A silicon transistor must run at 100 K with current along [010] in a (100) film. Choose the thickest film whose injection velocity stays within 3 % of the value it would have with every electron in the two unprimed valleys, whose long axes point across the film. Electrons in the other four, primed valleys lower the mean, because half of them carry the heavy mass along the current. The curves are calculated for ballistic, dilute electrons in parabolic bands, between hard walls with a flat potential. None is drawn for 100 K.

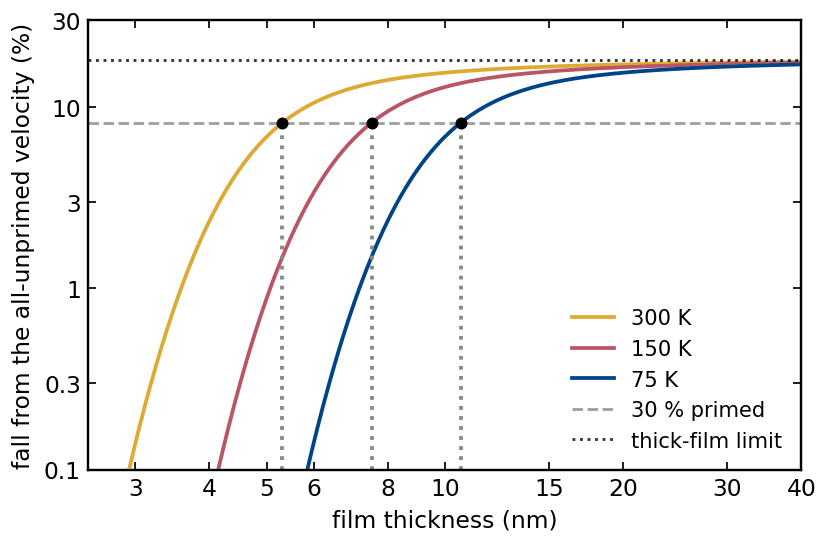

Read the thicknesses at the three black dots and take the ratio of each to its left-hand neighbour. Halving the temperature multiplies the thickness by the same factor each time, and the whole curve moves with its dot.

The reason is that confinement energies scale as $1/d^2$, with $d$ the film thickness, while valley populations depend on those energies divided by $k_BT$. Only $d^2T$ matters, so at a fixed percentage fall

$$d\propto T^{-1/2}.$$

The thermal velocity also changes with temperature, but it cancels in the percentage.

Now find where the yellow curve reaches 3 %, and multiply that thickness by $\sqrt{300/100}=1.73$. The limit at 100 K is about 7.2 nm.

**Choice: 6.5 nm**, which leaves 0.7 nm, or about 10 %, in thickness. To see what this buys, go back to the yellow curve at $6.5/1.73\approx3.8$ nm: the fall is only about half the allowance. The same margin can be spent on temperature instead. A film of exactly 6.5 nm reaches the 3 % limit at

$$100\ \text{K}\times(7.2/6.5)^2\approx123\ \text{K}.$$

The margin covers either error in full, but not both together. Nor does it cover soft walls: leakage into a real oxide lowers the primed levels most, so an oxide-clad film needs its levels recalculated before the thickness is fixed.